# Gas economy of cycle purging in a tungsten hexafluoride line

## A wrong attempt

**Student:** The calculation I am about to show you is wrong, but I want to see where before I give it up. A line of volume $V$ = 500 cm³ at $T$ = 300 K holds pure tungsten hexafluoride, WF₆. A venturi pumps it down once. Then come $n$ equal cycles, each a fill with nitrogen followed by an evacuation back to the starting pressure. The mole fraction of WF₆ has to fall from 1 to $1/R$, with a total dilution factor $R$ = 1.0 × 10⁶. I want the number of cycles that uses the least nitrogen.

**Lecturer:** Fix the notation first. A capital $P$ is an absolute pressure, and a small $p=P-P_a$ is the gauge reading, with the ambient pressure $P_a$ = 100 kPa. What are your premises?

**Student:** For this model line I assume that the venturi reaches a gauge reading $p_{\rm low}=-b$, with $b$ = 80 kPa, and that the nitrogen regulator supplies up to 300 kPa gauge. The valves can stop a fill or an evacuation anywhere between those limits. The line is rigid, free of leaks and at constant temperature. The gas is ideal, with molar gas constant $R_g$, and it neither condenses, reacts nor sticks to the walls. The nitrogen carries no WF₆, and mixing is perfect before each evacuation. I count the amount $N$ of nitrogen that enters the line, leaving out the gas that drives the venturi.

**Lecturer:** Label the lines of the wrong attempt with a W.

**Student:** Each cycle dilutes by the ratio of the high pressure to the low one. My low reading is negative, and a dilution factor cannot be, so I take its magnitude:

$$R=\left(\frac{p_{\rm high}}{|p_{\rm low}|}\right)^{n}=\left(\frac{p_{\rm high}}{b}\right)^{n}.\tag{W1}$$

Each fill raises the pressure from $p_{\rm low}$ to $p_{\rm high}$, so

$$N=\frac{n\,(p_{\rm high}-p_{\rm low})V}{R_gT}=\frac{n\,(p_{\rm high}+b)V}{R_gT}.\tag{W2}$$

From (W1), $p_{\rm high}=bR^{1/n}$, and my gas consumption is

$$N_{\rm W}=\frac{n\,bV}{R_gT}\left(R^{1/n}+1\right).\tag{W3}$$

Now put $L=\ln R$ and $u=L/n$, and treat $n$ as continuous. The derivative of $n(e^u+1)$ with respect to $n$ is $1-(u-1)e^u$, and the second derivative, $u^2e^u/n$, is positive. So there is a minimum where $(u-1)e^u=1$, at $u$ = 1.28 and $n$ = 10.8. Of the two neighbouring whole numbers, 11 gives the smaller consumption.

My **wrong answer** is therefore that the cheapest purge at this vacuum takes 11 cycles, with fills to 281 kPa gauge, and uses 0.796 mol of nitrogen. The fill is even within the range of the regulator.

## The symptom

**Lecturer:** Let the venturi fade, so that $b\to0$ and the line just vents to ambient pressure. What do your formulas say?

**Student:** At a given fill, (W1) gives an unbounded dilution in a single cycle. At a given $R$, (W3) says that the nitrogen needed tends to zero.

**Lecturer:** So you clean the line with no vacuum and no nitrogen. Next ask for no dilution at all, $R=1$. Then (W3) demands $2nbV/(R_gT)$ of nitrogen to leave the composition unchanged, although any nitrogen added to pure WF₆ changes it.

**Student:** Those are extremes. My venturi is working, and my $R$ is far from 1.

**Lecturer:** Then look at the trend at your own operating point. Hold the fill pressure and deepen the vacuum. That increases $b$, so your factor $p_{\rm high}/b$ falls. You predict that pumping more of the mixture out before the next fill gives a poorer purge. That is the symptom: **in your formulas a weaker vacuum cleans better.**

## The faulty line

**Student:** I used gauge readings in both (W1) and (W2). Are both wrong?

**Lecturer:** (W2) is right, because the ambient pressure cancels in a difference: $p_{\rm high}-p_{\rm low}=P_{\rm high}-P_{\rm low}$. The faulty line is (W1), and (W3) inherits the fault. The amount of gas in the line is $PV/(R_gT)$, which at a gauge reading of zero is $P_aV/(R_gT)$. A ratio of amounts is a ratio of absolute pressures, and the ambient pressure does not cancel in a ratio. The factor per cycle has to be

$$r=\frac{P_{\rm high}}{P_{\rm low}}=\frac{P_a+p_{\rm high}}{P_a-b}.\tag{1}$$

**Student:** But I took care of the sign.

**Lecturer:** The sign was a warning. With it, your ratio gives a negative mole fraction after one cycle. Without it, you divide by $b$, which measures the gas missing from the line compared with ambient pressure. The gas that remains to be diluted is measured by $P_a-b$.

## The mended derivation

**Student:** Then derive (1) from a balance, so that I need not take it on trust.

**Lecturer:** Let $x_k$ be the mole fraction of WF₆ after $k$ cycles, with $x_0=1$. Before the next fill the line is at $P_{\rm low}$ and holds $x_kP_{\rm low}V/(R_gT)$ of WF₆. The fill adds none, so after mixing

$$\frac{x_{k+1}P_{\rm high}V}{R_gT}=\frac{x_kP_{\rm low}V}{R_gT}.$$

The evacuation removes both gases in the proportion in which they are present and leaves the mole fraction unchanged. Hence $x_{k+1}=x_k/r$, and after $n$ cycles

$$R=\frac{x_0}{x_n}=\left(\frac{P_{\rm high}}{P_{\rm low}}\right)^{n},\qquad N=\frac{n\,(P_{\rm high}-P_{\rm low})V}{R_gT}.\tag{2}$$

Given $R>1$ and $n$, the ratio of the pressures is fixed at $R^{1/n}$, and you can still choose one of them. If you fix the high pressure, then $P_{\rm low}=P_{\rm high}R^{-1/n}$ and

$$\boxed{N=\frac{n\,P_{\rm high}V}{R_gT}\left(1-R^{-1/n}\right)}\qquad\text{at fixed }P_{\rm high}.\tag{3}$$

If you fix the low pressure, then $P_{\rm high}=P_{\rm low}R^{1/n}$ and

$$\boxed{N=\frac{n\,P_{\rm low}V}{R_gT}\left(R^{1/n}-1\right)}\qquad\text{at fixed }P_{\rm low}.\tag{4}$$

**Student:** Equation (4) looks much like my (W3). Surely it has a minimum too, at some other $n$.

**Lecturer:** Differentiate, again with $u=L/n$, which is positive. For (3) and (4) in turn,

$$\frac{d}{dn}\left[n\left(1-e^{-u}\right)\right]=e^{-u}\left[e^{u}-(1+u)\right]>0,$$

$$\frac{d}{dn}\left[n\left(e^{u}-1\right)\right]=-e^{u}\left[e^{-u}-(1-u)\right]<0.$$

Both signs follow from $e^y>1+y$ for real $y\ne0$. **More cycles raise the consumption at fixed $P_{\rm high}$ and lower it at fixed $P_{\rm low}$.** As $n\to\infty$, both $n(1-e^{-u})$ and $n(e^u-1)$ tend to $L$. So (3) rises towards $P_{\rm high}V\ln R/(R_gT)$, and (4) falls towards $P_{\rm low}V\ln R/(R_gT)$ without reaching it.

Your minimum came from the $+1$ in (W3). With many cycles your pressure swing tends to $2b$, so each further cycle costs a finite amount of gas. The true swing, $P_{\rm low}(R^{1/n}-1)$, tends to zero.

**Student:** I still object. Equations (3) and (4) are the same balance. How can one rise while the other falls?

**Lecturer:** They describe different changes. At fixed $P_{\rm high}$, adding cycles lets you stop each evacuation earlier, so $P_{\rm low}$ rises and you give up vacuum. At fixed $P_{\rm low}$ you keep the vacuum and make each fill smaller. For any given $n$ and $R$, (4) shows that the consumption is proportional to the low pressure you choose. The cheapest purge with $n$ cycles therefore uses the deepest vacuum available.

## The limited venturi

**Student:** By (3), I could fill to the regulator's limit and save gas by doing a single cycle.

**Lecturer:** Your venturi forbids it. In absolute terms the limits are $P_{\rm min}=P_a-b$ = 20 kPa and $P_{\rm max}$ = 400 kPa. Since $r\le P_{\rm max}/P_{\rm min}$, equation (2) requires

$$n\ge\frac{\ln R}{\ln\left(P_{\rm max}/P_{\rm min}\right)}.\tag{5}$$

The right side is 4.61, so you need at least 5 cycles. Here are both ways of reaching the target, in absolute pressures.

| $n$ | Filling to $P_{\rm max}$: $P_{\rm low}$ (kPa) | $N$ from (3) (mol) | Evacuating to $P_{\rm min}$: $P_{\rm high}$ (kPa) | $N$ from (4) (mol) |
|---|---|---|---|---|
| 4 (out of reach) | 12.6 | 0.311 | 632 | 0.491 |
| 5 | 25.2 | 0.376 | 317 | 0.298 |
| 6 | 40 | 0.433 | 200 | 0.216 |
| 8 | 71.1 | 0.527 | 112 | 0.148 |
| 11 | 114 | 0.631 | 70.2 | 0.111 |
| $\to\infty$ | 400 | 1.11 | 20 | 0.0554 |

Four cycles would need either a vacuum below $P_{\rm min}$ or a fill above $P_{\rm max}$. No purge of equal cycles within these limits reaches the target with less than 0.0554 mol.

To compare the two ways of reaching $R$ = 1.0 × 10⁶, I plot (3) at $P_{\rm max}$ = 400 kPa and (4) at $P_{\rm min}$ = 20 kPa against a continuous $n$, together with your (W3) at $b$ = 80 kPa. The two correct curves cross at the bound (5), $n$ = 4.61, where one purge uses both limits, and only the region to its right is within reach. There (3) rises and (4) falls steadily towards 0.0554 mol, while the minimum near $n$ = 10.8 appears in your wrong curve alone.

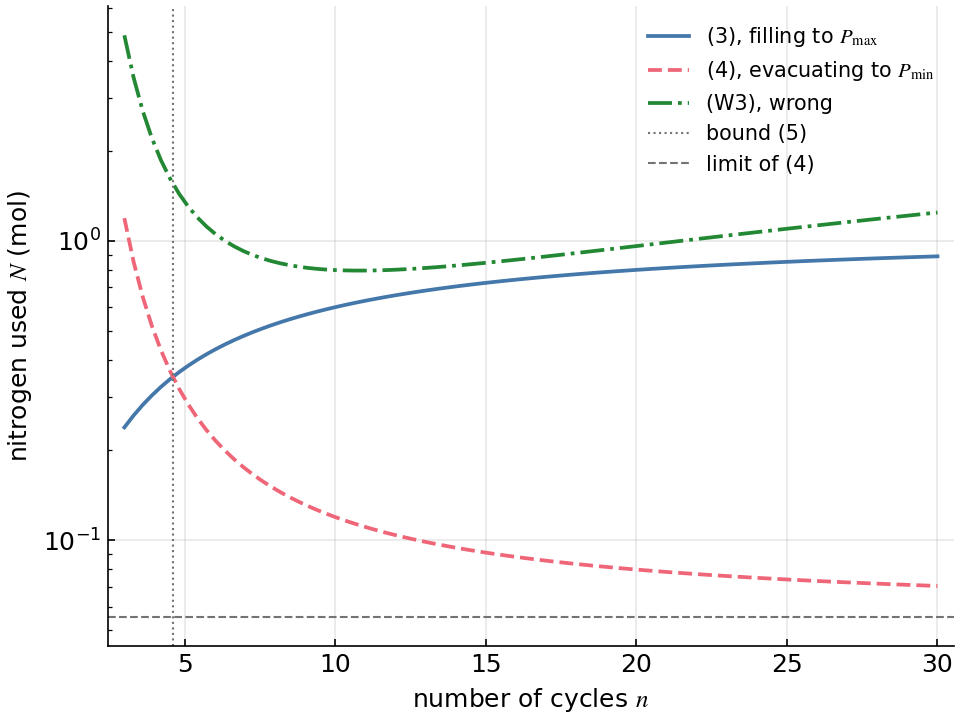

## The size of the error

**Student:** How far off was I?

**Lecturer:** Divide (W3) by (4) at the same $n$, with $P_{\rm low}=P_a-b$:

$$\frac{N_{\rm W}}{N}=\frac{b}{P_a-b}\,\frac{R^{1/n}+1}{R^{1/n}-1}.\tag{6}$$

For your 11 cycles this is 7.19. You spend 0.796 mol where 0.111 mol is enough, with fills that stop at 70.2 kPa absolute, below ambient pressure. Even the shortest allowed purge, 5 cycles with fills to 217 kPa gauge, needs just 0.298 mol. Your supposed optimum uses 2.67 times as much.

You also misjudge what your recipe does. You credit each cycle with a factor $q=R^{1/n}$ = 3.51, whereas (1) gives $r$ = 19.0. The total dilution is 1.2 × 10¹⁴, against the 1.0 × 10⁶ you intended.

**Student:** Then the slip errs on the safe side. I waste nitrogen and get a cleaner line.

**Lecturer:** At this vacuum, yes. But put your fill, $p_{\rm high}=qb$, into (1) and compare the true factor with the one you claim:

$$r-q=\frac{P_a+qb}{P_a-b}-q=\frac{2q\,(b-b_*)}{P_a-b},\qquad b_*=\frac{P_a}{2}\left(1-\frac1q\right).\tag{7}$$

For $b>b_*$ you purge more than you think, and for $b<b_*$ you purge less. With 11 cycles, $b_*$ = 35.8 kPa.

Assume now a weakened venturi that reaches $b$ = 20 kPa. Since $b$ is just a prefactor in (W3), your method again picks 11 cycles. It prescribes fills to 70.2 kPa gauge and 0.199 mol of nitrogen. The true factor per cycle is then 2.13, and the total dilution is 4050. The line is left with 247 times the permitted mole fraction of WF₆, while your calculation reports that the target is met.

**Student:** And the mended purge for that venturi?

**Lecturer:** Now $P_{\rm min}$ = 80 kPa, and (5) requires at least 9 cycles. With that number, the fills go to 371 kPa absolute, and (4) gives 0.526 mol. On going from the stronger venturi to the weaker one, your method cuts the nitrogen from 0.796 to 0.199 mol. The balance in absolute pressures raises it, for the shortest allowed purge at full vacuum, from 0.298 to 0.526 mol.